# How the MOS loss peak responds when the stack changes

The peak of $G_m/\omega$ measured on a silicon gate stack depends on the interface traps, the oxide and the depletion layer together. This page derives that dependence and then asks how the peak responds to five changes. Each answer starts with a bound obtained by reasoning and continues with the calculated value.

## Premises and base state

All capacitances and conductances are per unit gate area. Signals vary as $e^{j\omega t}$, and the measured admittance is written $Y_m=G_m+j\omega C_m$. "Peak" means the maximum of $G_m/\omega$ over frequency, with no oxide correction applied.

The silicon surface is in depletion. Its depletion capacitance $C_D$ lies in parallel with one trap branch, and the oxide capacitance $C_{ox}$ is in series with both. The trap branch is a capacitance $C_{it}$ in series with a resistance $R_{it}$, with the single time constant $\tau=R_{it}C_{it}$. Gate leakage, contact resistance and minority-carrier response are left out of the circuit.

The base state is a silicon dioxide layer of 10 nm on silicon at 300 K, with these inputs:

- The oxide has an assumed relative permittivity of 3.9, so $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$ = 0.345 µF/cm².
- Silicon has a static dielectric constant of 11.7 (compiled value, Ioffe Institute). With an assumed depletion width of 100 nm, $C_D=\varepsilon_{Si}\varepsilon_0/W$ = 0.104 µF/cm².
- The trap capacitance is assumed to be $C_{it}$ = 0.015 µF/cm², which gives $C_{it}/C_{ox}$ = 0.0434.

The numbers below are therefore those of this model stack.

In every comparison the gate bias is readjusted so that the Fermi level at the silicon surface keeps its position relative to the trap level. Temperature and trap occupancy then stay fixed. Under these conditions $C_{it}$ is proportional to the areal trap density and does not depend on $C_{ox}$ or $C_D$.

## The peak and its ceiling

The admittance of the silicon side, divided by $j\omega$, is

$$S=C_D+\frac{C_{it}}{1+j\omega\tau}.$$

Adding the oxide in series gives

$$\frac{Y_m}{j\omega}=C_m-j\frac{G_m}{\omega}=\frac{C_{ox}S}{C_{ox}+S}.$$

Define two sums,

$$A=C_{ox}+C_D,\qquad B=C_{ox}+C_D+C_{it}.$$

The negative imaginary part of the series expression is then

$$\frac{G_m}{\omega}=\frac{C_{ox}^2\,C_{it}\,\omega\tau}{B^2+A^2(\omega\tau)^2}.$$

Setting the derivative with respect to $\omega\tau$ to zero gives the peak position and height:

$$\omega_p\tau=\frac{B}{A}=1+\frac{C_{it}}{C_{ox}+C_D},\qquad P=\frac{C_{ox}^2\,C_{it}}{2AB}.$$

The height has a second reading. At low frequency the traps follow the signal, and the measured capacitance is $C_{ox}(C_D+C_{it})/B$. At high frequency they do not follow, and it is $C_{ox}C_D/A$. Subtracting the two gives

$$P=\frac12\left[\frac{C_{ox}(C_D+C_{it})}{B}-\frac{C_{ox}C_D}{A}\right].$$

The peak is half the capacitance step. Both capacitances lie between zero and $C_{ox}$, so the step is smaller than $C_{ox}$ and $P<C_{ox}/2$.

A sharper ceiling follows from separating the trap factor:

$$P=P_{max}\,\frac{C_{it}}{A+C_{it}},\qquad P_{max}=\frac{C_{ox}^2}{2(C_{ox}+C_D)}.$$

The fraction is below one for every finite $C_{it}$ and tends to one as $C_{it}\to\infty$. For $C_D>0$, $P_{max}$ itself is below $C_{ox}/2$.

In the base state $P$ = 0.00429 µF/cm², $P_{max}$ = 0.133 µF/cm² and $C_{ox}/2$ = 0.173 µF/cm². The peak reaches a fraction 0.0323 of its sharper ceiling, at $\omega_p\tau$ = 1.03.

## Question 1: the trap density rises tenfold

**Reasoning.** More traps widen the capacitance step, so the peak rises. The numerator of $C_{it}/(A+C_{it})$ grows tenfold, but the denominator grows too, so the gain is below ten. With $s=C_{it}/A$ and the factor $k$ = 10, the gain is

$$\frac{P'}{P}=\frac{k(1+s)}{1+ks}.$$

Dropping the positive $s$ in the numerator gives the lower bound $k/(1+ks)$ = 7.50.

**Calculation.** The gain is 7.75, and the new peak is 0.0333 µF/cm². At fixed $\tau$ the peak also moves to higher frequency: $\omega_p\tau$ goes from 1.03 to 1.33.

A trap density inferred by assuming $P\propto C_{it}$ would therefore miss part of the tenfold increase.

## Question 2: the oxide is thinned to half

**Reasoning.** Thinning from 10 nm to 5 nm doubles $C_{ox}$. Write the peak as

$$P=\frac{C_{it}}{2}\cdot\frac{C_{ox}}{A}\cdot\frac{C_{ox}}{B}.$$

Both fractions increase with $C_{ox}$, so the peak rises. It cannot pass $C_{it}/2$, the limit for $C_{ox}\to\infty$.

For the size, let $A'=2C_{ox}+C_D$ and $B'=A'+C_{it}$. The two fractions grow by twice $A/A'$ and twice $B/B'$. Since $A<A'$, adding the same positive $C_{it}$ to numerator and denominator raises the ratio, so $B/B'>A/A'$. The product of the two growth factors then lies between their squares:

$$4\left(\frac{A}{A'}\right)^2<\frac{P'}{P}<4\left(\frac{B}{B'}\right)^2.$$

These bounds are 1.28 and 1.31.

**Calculation.** The gain is 1.30, and the new peak is 0.00557 µF/cm². Doubling the oxide capacitance does not double the peak, because the base peak is already more than half of its limit $C_{it}/2$.

## Question 3: the same thinning, with a heavily trapped interface

**Reasoning.** Now take the limit $C_{it}\to\infty$ at fixed $\tau$ before thinning the oxide. The peak sits at $P_{max}$, which contains no trap density. Doubling $C_{ox}$ changes it by

$$\frac{P'_{max}}{P_{max}}=\frac{4(C_{ox}+C_D)}{2C_{ox}+C_D}=2\left(1+\frac{C_D}{2C_{ox}+C_D}\right).$$

The last fraction lies between zero and one, so the gain lies between two and four.

**Calculation.** The ceiling rises by a factor 2.26, from 0.133 to 0.300 µF/cm². The same change of thickness has a larger effect here than with the base traps, because the ratio $B/B'$ from Question 2 rises to one as $C_{it}\to\infty$.

How does the gain from thinning the oxide depend on the amount of traps? The figure shows the peak height $P$ against $C_{it}$ for oxides of 10 nm and 5 nm, with $C_D$ held at 0.104 µF/cm². On the logarithmic scale the gap between the curves is the gain, and it widens from the base traps towards the right, where each curve levels off at its own ceiling $P_{max}$.

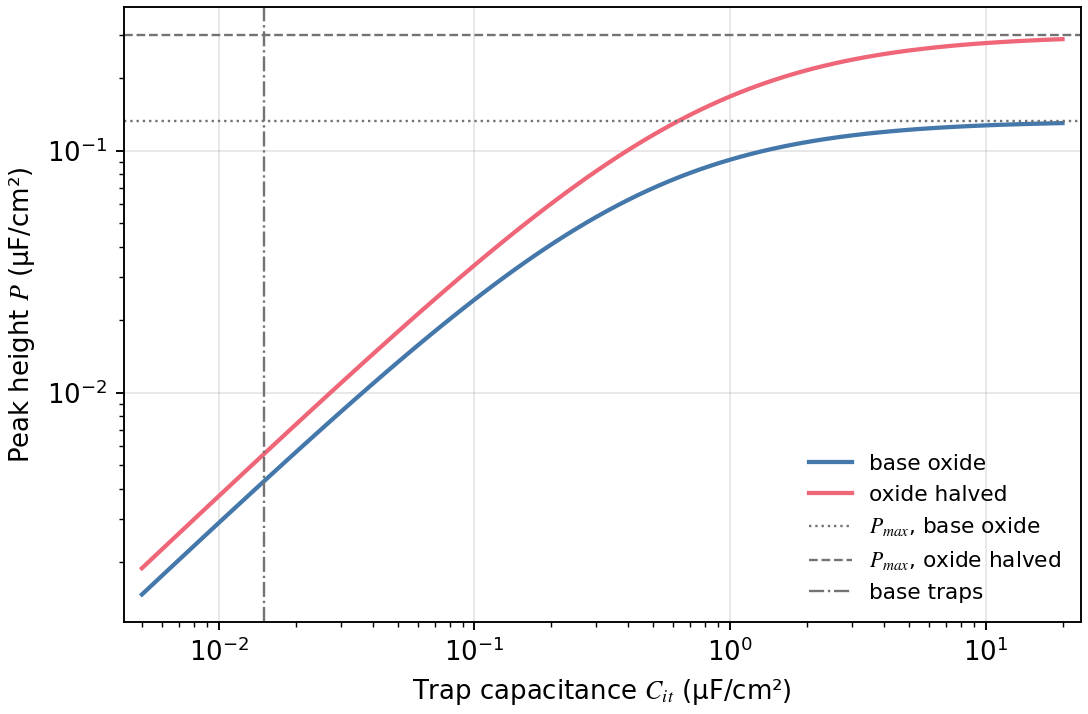

## Question 4: the depletion layer narrows to half

**Reasoning.** Heavier doping reduces the depletion width from 100 nm to 50 nm, which doubles $C_D$. The larger $C_D$ bypasses the trap branch. In the formula, $C_D$ occurs in the denominator alone, so the peak falls. The factor is

$$\frac{P'}{P}=\frac{A}{A+C_D}\cdot\frac{B}{B+C_D},$$

where $C_D$ is the base value. The second fraction is the larger one because $B>A$. The product lies between the squares of the two fractions, 0.660 and 0.668.

**Calculation.** The factor is 0.664, and the new peak is 0.00285 µF/cm². The trap density has not changed, so this drop is no evidence of a better interface.

## Question 5: the traps become ten times slower

**Reasoning.** Let $\tau$ grow tenfold at constant $C_{it}$. The height $P$ contains no $\tau$, so it stays the same. The product $\omega_p\tau$ stays the same too, so the peak frequency falls to one tenth.

A measurement left at the old peak frequency does change. With $u=\omega/\omega_p$, the whole curve is

$$\frac{G_m}{\omega}=P\,\frac{2}{u+u^{-1}}.$$

**Calculation.** The old peak frequency now corresponds to $u$ = 10. The reading there falls to a fraction 0.198 of the peak. A frequency sweep separates this case from a loss of traps: the sweep recovers the full height at the new peak frequency.

## Summary of the changes

| Change | Bounds from reasoning | Calculated factor on the peak |
|---|---|---|
| Trap density tenfold | 7.50 to 10 | 7.75 |
| Oxide thickness halved, base traps | 1.28 to 1.31 | 1.30 |
| Oxide thickness halved, $C_{it}\to\infty$ | two to four | 2.26 |
| Depletion width halved | 0.660 to 0.668 | 0.664 |
| Time constant tenfold | one | one |

## Using the ceiling to check a reading

Solving the peak formula for the trap capacitance gives

$$C_{it}=\frac{2PA^2}{C_{ox}^2-2PA}.$$

For $P>0$ this is positive and finite if and only if $P<P_{max}$.

Suppose a made-up reading on the base stack gives a peak of 0.15 µF/cm². It passes the simple test $P<C_{ox}/2$, but it exceeds $P_{max}$. The formula returns $C_{it}$ = −3.92 µF/cm², a negative value. No trap density in this circuit can produce the reading with the stated $C_{ox}$ and $C_D$. At least one of these must then be wrong: the reading, a capacitance used in the analysis, or the circuit itself.